**Lecturer:** Let $\Delta V$ be the magnitude of a transistor's threshold-voltage shift, and $V$ the magnitude of its gate voltage with source, drain and body grounded. The temperature is fixed, and each experiment starts at $t=0$ on a fresh device identical to the others. We take two premises. First, a constant stress gives

$$\Delta V=A\,V^m t^n,\qquad A>0,\quad m>0,\quad 0<n<1, \tag{1}$$

at all voltages and times that we use. Second, under any voltage history the damage rate is a function of the present shift and the present voltage alone. We abbreviate $p=m/n$ and $s=m+n$, and logarithms of dimensional quantities are taken in fixed units.

### Problem 1. The rate law

*Find the function $g$ in $d\Delta V/dt=g(\Delta V,V)$.*

**Student:** I differentiate (1) and get $nAV^mt^{n-1}$. What is left to do?

**Lecturer:** Your expression contains the clock. Let a fresh device wait at zero voltage before you stress it. Its shift is still zero, so by the second premise it must then age like a device that did not wait. Your formula would give it a lower rate because $t$ is larger. Eliminate the time with (1), $t=(\Delta V/A)^{1/n}V^{-p}$:

$$\frac{d\Delta V}{dt}=nA^{1/n}\,V^{p}\,\Delta V^{\,1-1/n}. \tag{2}$$

The power of $V$ is $m+p(1-n)=p$.

**Student:** You derived that at constant voltage. Why may I use it when the voltage changes?

**Lecturer:** Each pair of positive values $(\Delta V,V)$ lies on one constant-stress curve, so (1) fixes $g$ at that pair. The second premise says that the rate there is the same however the device arrived.

### Problem 2. An arbitrary voltage history

*Solve (2) for a given $V(t)$.*

**Student:** Since $n<1$, the rate diverges at zero shift. I can't even start the integration.

**Lecturer:** Change the variable to $u=(\Delta V/A)^{1/n}$. The chain rule and (2) give

$$\frac{du}{dt}=\frac{\Delta V^{\,1/n-1}}{nA^{1/n}}\,\frac{d\Delta V}{dt}=V^p .$$

This equation has no singularity, and a fresh device has $u(0)=0$. Therefore

$$\Delta V(t)=A\left[\int_0^t V(t')^{p}\,dt'\right]^n. \tag{3}$$

A constant voltage returns (1), because $pn=m$.

**Student:** So for two stress intervals in succession I don't add the shifts that each would give a fresh device?

**Lecturer:** No. You add their contributions to $u$ and then raise the sum to the power $n$.

### Problem 3. The linear ramp

*Find the shift when a ramp $V=Rt$, starting from zero, reaches the voltage $V$.*

**Student:** The ramp takes the time $V/R$, so

$$u=\int_0^{V/R}(Rt')^p\,dt'=\frac{V^{p+1}}{R(1+p)} .$$

With $n(p+1)=m+n$, equation (3) becomes

$$\boxed{\Delta V=\frac{A\,V^{m+n}}{\left[R\,(1+m/n)\right]^n}} \tag{4}$$

But the voltage exponent was $m$. How can a ramp change a property of the device?

**Lecturer:** At a fixed rate, a higher voltage also means a longer stress, and that supplies the extra $V^n$. Write (4) as

$$\Delta V=AV^m t_{\rm eq}^n,\qquad t_{\rm eq}=\frac{V}{R(1+p)}. \tag{5}$$

The ramp does the same damage as a constant stress at its final voltage lasting the fraction $1/(1+p)$ of the ramp time.

**Student:** Then I'll try my clock formula after all. Integrating $nA(Rt)^mt^{n-1}$ up to $V/R$ gives $AV^{m+n}/[R^n(1+p)]$. Those are your exponents!

**Lecturer:** They are, so finding these exponents does not establish the second premise. The prefactors differ: yours is $(1+p)^{-1}$ and mine is $(1+p)^{-n}$. Fitted to the same ramp data, your rule needs an $A$ larger by $(1+p)^{1-n}$. A constant-stress measurement gives $A$ directly and distinguishes the two rules.

### Problem 4. Both exponents from two ramps

*Ramps at rates $R_1<R_2$ are each read at voltages $V_a<V_b$. Find $n$, $m$ and $A$, and the uncertainties of the exponents.*

**Student:** Why two ramps? One already gives a whole curve.

**Lecturer:** Take the logarithm of (4):

$$\ln\Delta V=\ln\frac{A}{(1+p)^n}+s\ln V-n\ln R .$$

One curve gives the slope $s=m+n$ and cannot split that sum. The distance between two curves at equal voltage gives $n$. Let $y_{ij}$ be $\ln\Delta V$ at rate $R_i$ and voltage $V_j$, and put $L_R=\ln(R_2/R_1)$ and $L_V=\ln(V_b/V_a)$. Averaging the two available differences for each exponent gives

$$n=\frac{y_{1a}+y_{1b}-y_{2a}-y_{2b}}{2L_R},\qquad s=\frac{y_{1b}+y_{2b}-y_{1a}-y_{2a}}{2L_V},\qquad m=s-n. \tag{6}$$

The mean $\bar y$ of the four logarithms defines $\Delta V_g=e^{\bar y}$, the shift at $V_g=\sqrt{V_aV_b}$ on a ramp of rate $R_g=\sqrt{R_1R_2}$. By (5),

$$A=\frac{\Delta V_g}{V_g^m\,t_g^n},\qquad t_g=\frac{nV_g}{sR_g}. \tag{7}$$

**Student:** Four readings for three parameters, and all of them noisy.

**Lecturer:** Give each $y_{ij}$ an independent error of standard deviation $\sigma$. Adding the variances yields

$$\sigma_{\bar y}=\frac{\sigma}{2},\qquad \sigma_n=\frac{\sigma}{L_R},\qquad \sigma_s=\frac{\sigma}{L_V}.$$

The coefficient vectors of $\bar y$, $n$ and $s$ are mutually orthogonal, so these three estimates are uncorrelated and $\sigma_m^2=\sigma_s^2+\sigma_n^2$. The spare reading provides a check. Equation (4) makes the two logarithmic curves parallel, so $w=y_{1a}-y_{1b}-y_{2a}+y_{2b}$ has mean zero and standard deviation $2\sigma$.

### Problem 5. Readings that take time

*Replace the ramp by a staircase. Step $k$ holds the voltage $(k-\tfrac12)\delta$ for a time $\tau$ and is followed by a reading of duration $t_r$ at a voltage $V_r$. Compare the shift after $N$ steps and readings with (4), taking $V=N\delta$ and $R=\delta/\tau$.*

**Student:** That is no longer a linear ramp, so (4) is useless.

**Lecturer:** Equation (3) still applies:

$$u=\tau\,\delta^p\sum_{k=1}^N\left(k-\tfrac12\right)^p+Nt_rV_r^p .$$

The linear ramp has $u=N\tau V^p/(1+p)$. Divide and take the power $n$:

$$\frac{\Delta V_{\rm stair}}{\Delta V_{\rm ramp}}=(c_N+\varepsilon)^n,\qquad c_N=\frac{1+p}{N}\sum_{k=1}^N\left(\frac{k-\tfrac12}{N}\right)^p,\qquad \varepsilon=(1+p)\,\frac{t_r}{\tau}\left(\frac{V_r}{V}\right)^p. \tag{8}$$

Use the same $\delta$ on both ramps and set the rates through the dwell times $\tau_1>\tau_2$. If $\varepsilon$ can be dropped beside $c_N$, the remaining factor is the same on both ramps and cancels from $n$. It adds $n\ln(c_{N_b}/c_{N_a})/L_V$ to the estimate of $s$, where $N_a$ and $N_b$ are the step counts at $V_a$ and $V_b$.

**Student:** Surely the true rate is $\delta/(\tau+t_r)$. The readings take time too.

**Lecturer:** Their whole contribution to the damage is in $\varepsilon$. With your rates, (6) would return

$$n'=n\,\frac{\ln(\tau_1/\tau_2)}{\ln[(\tau_1+t_r)/(\tau_2+t_r)]}. \tag{9}$$

Adding $t_r$ to both dwell times brings their ratio closer to one, so $n'>n$.

**Student:** And if the shift recovers while I read it?

**Lecturer:** Equation (2) has no negative rate, so recovery needs a further premise. Suppose that each reading on ramp $i$ reports a fraction $f_i$ of the shift, and that the full shift returns when the stress resumes. Then $y_{ij}$ gains $\ln f_i$. In (6), $s$ is unchanged, while the estimate of $n$ gains $\ln(f_1/f_2)/L_R$ and that of $m$ loses the same amount. Equal fractions $f$ leave both exponents intact and replace $A$ by $fA$.

### Problem 6. Projection to constant use

*Find the shift $\Delta V_u$ after a time $t_u$ at a constant voltage $V_u$, its uncertainty to first order in $\sigma$, and the time to reach a limit $\Delta V_c$.*

**Student:** I put (7) into (1). With $\ell_V=\ln(V_u/V_g)$ and $\ell_t=\ln(t_u/t_g)$,

$$\ln\Delta V_u=\bar y+(s-n)\,\ell_V+n\,\ell_t. \tag{10}$$

The limit is reached at $t_c=t_u(\Delta V_c/\Delta V_u)^{1/n}$. For the uncertainty, can't I just treat $\ell_V$ and $\ell_t$ as constants?

**Lecturer:** Not $\ell_t$, because $t_g$ contains $n/s$. We have $\partial\ell_t/\partial s=1/s$ and $\partial\ell_t/\partial n=-1/n$. The derivatives of (10) with respect to $\bar y$, $s$ and $n$ are therefore $1$, $\ell_V+n/s$ and $\ell_t-\ell_V-1$. The three estimates are uncorrelated, so the standard deviation $\sigma_u$ of $\ln\Delta V_u$ obeys

$$\sigma_u^2=\sigma^2\left[\frac14+\frac{(\ell_V+n/s)^2}{L_V^2}+\frac{(\ell_t-\ell_V-1)^2}{L_R^2}\right]. \tag{11}$$

### Problem 7. A FinFET with millisecond readings

*A model FinFET obeys both premises at a channel temperature of 125 °C. It is ramped in steps of 10 mV, each followed by a reading of 1 ms at an assumed $V_r$ of 0.4 V. Assume $f_1=f_2=1$ and a scatter $\sigma$ of 0.01. The table gives made-up readings at $V_a$ = 1.4 V and $V_b$ = 1.8 V. Find the exponents, the shift after 3 × 10⁸ s at 0.75 V, and the time to a limit of 30 mV at that voltage.*

| Ramp | $\tau$ (ms) | $R$ (V/s) | $\Delta V$ at $V_a$ (mV) | $\Delta V$ at $V_b$ (mV) |
|---|---|---|---|---|
| 1 | 200 | 0.050 | 18.6 | 60.0 |
| 2 | 2 | 5.0 | 8.5 | 27.4 |

**Student:** Here $L_R$ = 4.61 and $L_V$ = 0.251. Equation (6) gives $n$ = 0.170 ± 0.002 and $s$ = 4.66 ± 0.04, hence $m$ = 4.49 ± 0.04 and $p$ = 26.4. The check gives $|w|$ = 7 × 10⁻⁴, below its standard deviation of 0.02. But I have used the linear-ramp formula on a staircase.

**Lecturer:** Then evaluate (8) with your $p$. The term $\varepsilon$ is largest on the fast ramp at $V_a$, where it is 6.0 × 10⁻¹⁴, so we drop it. After 140 and 180 steps, $c_N$ is 0.9985 and 0.9991. This changes $s$ by 4.1 × 10⁻⁴, less than a tenth of $\sigma_s$.

**Student:** So the millisecond readings don't matter.

**Lecturer:** They do if you count them as ramp time. Equation (9) then gives $n'$ = 0.186, too high by 7.5 standard deviations. They also matter if they report unequal fractions. An assumed ratio $f_1/f_2$ of 1.05 would raise the estimate of $n$ by 0.011, which is 4.9 standard deviations. Your check would miss it, because $\ln f_1$ and $\ln f_2$ each cancel from $w$.

**Student:** With the stated premises, then, $V_g$ = 1.59 V, $\Delta V_g$ = 22.6 mV and $t_g$ = 0.116 s. By (7), $A$ corresponds to a shift of 4.09 mV after 1 s at 1 V. I still want a test of the second premise.

**Lecturer:** Hold a fresh device at $V_a$ for 1 s. Our rate law predicts 18.5 mV. Your clock rule, fitted to the same ramps, predicts 15.6 times as much.

**Student:** And for use at 0.75 V, I find $\ell_V$ = −0.750 and $\ell_t$ = 21.7. Equation (10) gives a shift of 31.1 mV after 3 × 10⁸ s, and (11) gives a relative uncertainty of 5.5 %. The limit of 30 mV is reached after 2.4 × 10⁸ s.

**Lecturer:** Counting the readings as ramp time would have given 42.4 mV for that shift. Your values are those of the model FinFET at 125 °C, with both premises holding down to $V_u$ and out to $t_u$, and with each reading reporting the full shift.

Compare your projection (10) with the one that counts the readings as ramp time, both plotted against $t_u$ at $V_u$ = 0.75 V, with the curves on either side of yours marking one standard deviation from (11). The miscounted projection lies above that band and draws away from it, because it grows with the exponent $n'$ = 0.186 instead of $n$ = 0.170. It reaches the limit of 30 mV after 4.7 × 10⁷ s, and yours only after 2.4 × 10⁸ s.

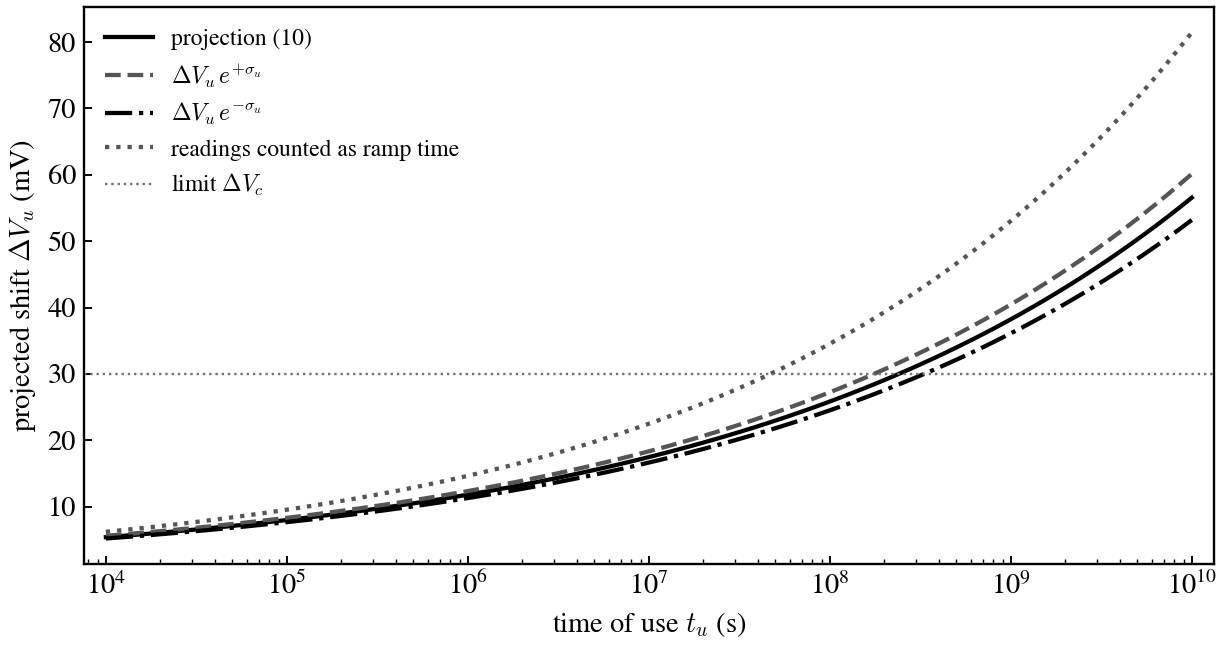

